THERMAL RUNAWAY TIME AT THE FOCUS OF INTERNAL LASER DICING
Solution key: limits and scaling (30 marks)

Model and data

Heavily doped silicon is lit at its internal focus by a laser of wavelength 1064 nm. Absorption is modelled by

α(T) = α₀ exp((T − T₀)/T₁),

where T₀ = 300 K is both the reference and the starting temperature. The photon energy, 1.165 eV, exceeds the band gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021). So α is defined as the total absorption coefficient, free-carrier plus interband. Absorbed energy is taken to become heat at once and on the spot. The coefficient α depends on temperature alone, and the heat capacity per volume ρc and the thermal conductivity κ are constant.

Assumed model parameters: α₀ = 200 cm⁻¹, T₁ = 400 K, ρc = 2.0 × 10⁶ J/(m³ K). The model takes κ = 130 W/(m K), the compiled value for silicon (Ioffe Institute). Given conditions: local intensity I = 4.0 × 10⁹ W/cm², pulse length τ = 1.5 ns, focal radius w = 2.0 µm. Times and thresholds below are results of this model.

(a) Find the form of the runaway time by dimensional analysis. [4 marks]

Without conduction and beam depletion, the runaway time t* can depend on ρc, T₁, α₀ and I. T₀ drops out because the start is at T₀ and the law contains T − T₀ alone. In the dimensions energy, length, time and temperature:

ρc: energy · length⁻³ · temperature⁻¹
T₁: temperature
α₀: length⁻¹
I: energy · length⁻² · time⁻¹
t*: time

Five quantities with four independent dimensions leave one dimensionless group, α₀It*/(ρcT₁). It must be a constant C:

t* = C ρcT₁/(α₀I).

Each further effect adds one group:

finite temperature rise ΔT: ΔT/T₁
depth z below the entrance of the focal zone: ζ = α₀z
conduction over a radius w: δ = α₀Iw²/(κT₁)
pulse length: Iτα₀/(ρcT₁)

(b) Find C and the fluence threshold, and examine small and large T₁. [6 marks]

Let θ = (T − T₀)/T₁. The local energy balance ρc dT/dt = αI becomes

dθ/dt = (α₀I/ρcT₁) exp(θ).

Separation gives 1 − exp(−θ) = α₀It/(ρcT₁). The left side tends to 1 as θ → ∞, so C = 1 and

t* = ρcT₁/(α₀I),  θ = −ln(1 − t/t*).

For an intensity that varies in time, let Φ be the local fluence delivered so far and F* = ρcT₁/α₀. Then dθ/dΦ = exp(θ)/F*, so θ = −ln(1 − Φ/F*). The threshold F* therefore does not depend on the pulse shape. Runaway before the pulse ends requires a local pulse fluence above F*.

Numbers: t* = 1 ns and F* = 4 J/cm². The pulse carries Iτ = 6 J/cm², which is above F*.

The time to reach a finite rise ΔT is

t(ΔT) = t* [1 − exp(−ΔT/T₁)].

Large T₁ (ΔT ≪ T₁): expanding the exponential to second order gives

t ≈ (ρcΔT/α₀I) [1 − ΔT/(2T₁)].

The leading term is heating at constant absorption, and the feedback shortens it by the fraction ΔT/(2T₁).

Small T₁ (ΔT ≫ T₁): t ≈ t*, with the correction −t* exp(−ΔT/T₁). The time no longer depends on the chosen ΔT at leading order.

Crossover: the two leading terms are equal at ΔT = T₁. There the exact time is 0.632 t*. If the absorption law is assumed to end at ΔT = 1200 K, that point is reached at 0.950 t*. The divergence then marks the time scale of the steep rise, while the temperature itself stays finite.

(c) High intensity: derive the leading correction from heat conduction. [6 marks]

Let the beam have the profile g(r) = exp(−2r²/w²), with I the intensity on the axis. Conditions are uniform along the beam, so heat flows radially. With s = t/t* and D = κ/ρc,

∂θ/∂s = g exp(θ) + Dt*∇²θ.

The substitution u = exp(−θ) moves the divergence of θ to a zero of u:

∂u/∂s = −g + Dt* (∇²u − |∇u|²/u).

On the axis ∇u = 0 by symmetry. To zeroth order in D, u = 1 − sg. Since g ≈ 1 − 2r²/w² near the axis, ∇²u = 8s/w² there. Inserting this and integrating from u = 1 gives, to first order,

u(0, s) = 1 − s + βs²/2,  β = 8Dt*/w² = 8κT₁/(α₀Iw²).

The zero lies at s = 1 + β/2 to first order in β. Hence

t_run ≈ t* (1 + β/2) = t* + 4Dt*²/w².

Conduction delays runaway. The relative delay scales as 1/(Iw²), so it falls when either the intensity or the focal area grows.

Numbers: D = 0.650 cm²/s, β = 0.130, and t_run ≈ 1.06 ns. This first-order time still lies within the pulse.

(d) Low intensity: find the threshold below which conduction prevents runaway. [6 marks]

For this limit take a uniformly lit cylinder of radius w whose edge is held at T₀. With x = r/w, a steady profile obeys

(1/x) d/dx(x dθ/dx) + δ exp(θ) = 0,  θ(1) = 0,  δ = α₀Iw²/(κT₁).

The solutions regular on the axis are

θ = 2 ln[(1 + B)/(1 + Bx²)],  δ = 8B/(1 + B)²,  B ≥ 0.

They cover every axis value θ(0) = 2 ln(1 + B) ≥ 0, so no regular profile is missed. The function 8B/(1 + B)² has its maximum, 2, at B = 1.

If δ ≤ 2, a steady profile exists. The starting state θ = 0 lies below it, and by the parabolic comparison principle the temperature stays below it. There is no runaway, however long the pulse.

If δ > 2, no steady profile exists. From θ = 0 the temperature rises monotonically in time. A bounded rise would have to settle on a steady profile, so the rise is unbounded.

The threshold intensity is therefore

I_c = 2κT₁/(α₀w²).

It contains no heat capacity. On the lower branch, B ≤ 1, elimination of B gives the steady axis rise

θ(0) = 2 ln[2/(1 + √(1 − δ/2))].

Far below threshold: θ(0) ≈ δ/4 + 3δ²/64. The first term is conduction with constant absorption, the second is the leading feedback.

Just below threshold: θ(0) ≈ ln 4 − 2√(1 − δ/2). The rise remains finite, but its slope against intensity diverges at δ = 2.

Numbers: I_c = 1.30 × 10⁸ W/cm², with a steady axis rise of 555 K at threshold. The given intensity corresponds to δ = 61.5, above 2. In terms of I_c, the parameter of part (c) is β = 4I_c/I.

(e) Find the crossover between short and long pulses. [3 marks]

In the cylinder of part (d), the loss-free solution of part (b) is an upper bound on the temperature, again by comparison. Runaway within a pulse of length τ therefore has two necessary conditions:

I > F*/τ  and  I > I_c.

The first bound is the higher one for short pulses, the second for long pulses. They are equal at

τ_x = F*/I_c = ρcw²/(2κ) = w²/(2D).

Both α₀ and T₁ cancel. Changing the doping in the model through α₀ moves both bounds by the same factor and leaves the crossover time in place.

Numbers: τ_x = 30.8 ns. The higher of the two bounds is

τ = 1 ns: 4.00 × 10⁹ W/cm² (fluence bound)
τ = 10 ns: 4.00 × 10⁸ W/cm² (fluence bound)
τ = 100 ns: 1.30 × 10⁸ W/cm² (conduction bound)

The plot below shows both bounds against pulse length for w = 2.0 µm, α₀ = 200 cm⁻¹, T₁ = 400 K, ρc = 2.0 × 10⁶ J/(m³ K) and κ = 130 W/(m K). Runaway within the pulse is excluded below either line, and the higher line changes from the fluence bound to the conduction bound at τ_x. The given pulse lies above both lines, on the short-pulse side of the crossover.

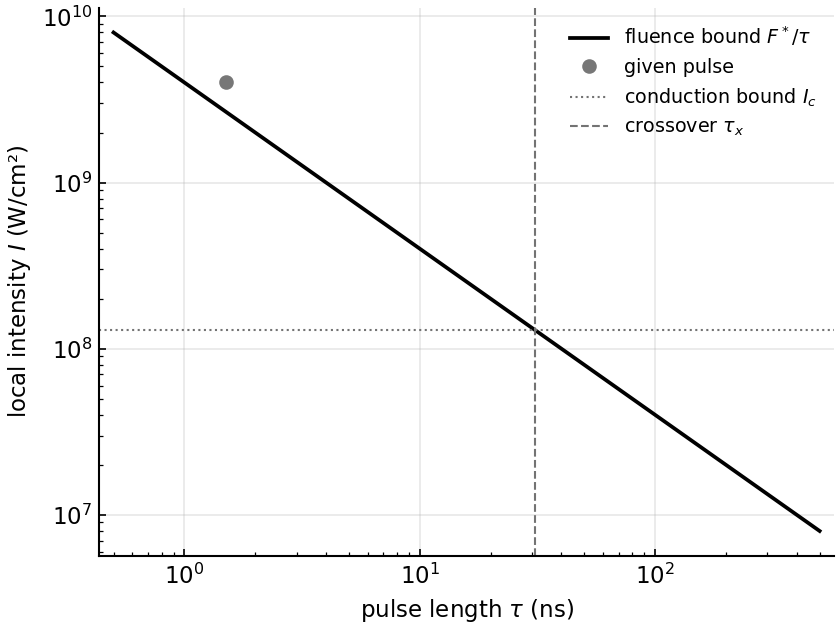

(f) Find the effect of beam depletion for small and large depth. [5 marks]

Let a collimated beam of constant intensity I enter the focal zone at z = 0, with conduction switched off. Write f = Φ/F* for the scaled local fluence at depth ζ = α₀z, and J = ∂f/∂s for the local intensity divided by I. Part (b) holds at each depth with the fluence that arrives there: θ = −ln(1 − f). Depletion thus leaves the local threshold F* unchanged and reduces the fluence supplied.

The attenuation law is ∂J/∂ζ = −exp(θ)J = −∂θ/∂s. Integrating over s from the cold start gives ∂f/∂ζ = −θ, and so

∂θ/∂ζ = −θ exp(θ).

With θ₀ = −ln(1 − s) at the entrance and E₁(θ) = ∫ exp(−v)/v dv from θ to ∞, integration over depth gives

E₁(θ) − E₁(θ₀) = ζ.

Differentiating this with respect to s at fixed ζ gives J = θ/θ₀: the transmitted fraction equals the ratio of the local rise to the entrance rise.

Small depth: θ ≈ θ₀ [1 − ζ/(1 − s)]. The expansion requires ζ ≪ 1 − s, so the layer in which depletion is a small correction shrinks to zero thickness as runaway approaches.

At s = 1 the entrance diverges, and the profile behind it is E₁(θ) = ζ:

ζ ≪ 1: θ ≈ ln(1/ζ) − ln ln(1/ζ)
ζ ≫ 1: θ ≈ q + q², with q = exp(−γ − ζ) and γ = 0.577 (Euler's constant)

The deep limit has the exponential decay of cold absorption, with the prefactor exp(−γ) = 0.561.

Crossover: the rise equals T₁ at ζ = E₁(1) = 0.219, a depth of 11.0 µm. At a depth of 5.0 µm the rise is 600 K at the instant when the entrance diverges. In this geometry runaway starts at the entrance plane of the focal zone, at t*.

Summary of scaling

Runaway time, no losses: t* = ρcT₁/(α₀I)
Local fluence threshold: F* = ρcT₁/α₀
First conduction delay, Gaussian beam: 4Dt*²/w²
Intensity threshold, cylinder with edge at T₀: I_c = 2κT₁/(α₀w²)
Crossover pulse length, same cylinder: τ_x = w²/(2D)
Depth of small depletion: z ≪ (1 − t/t*)/α₀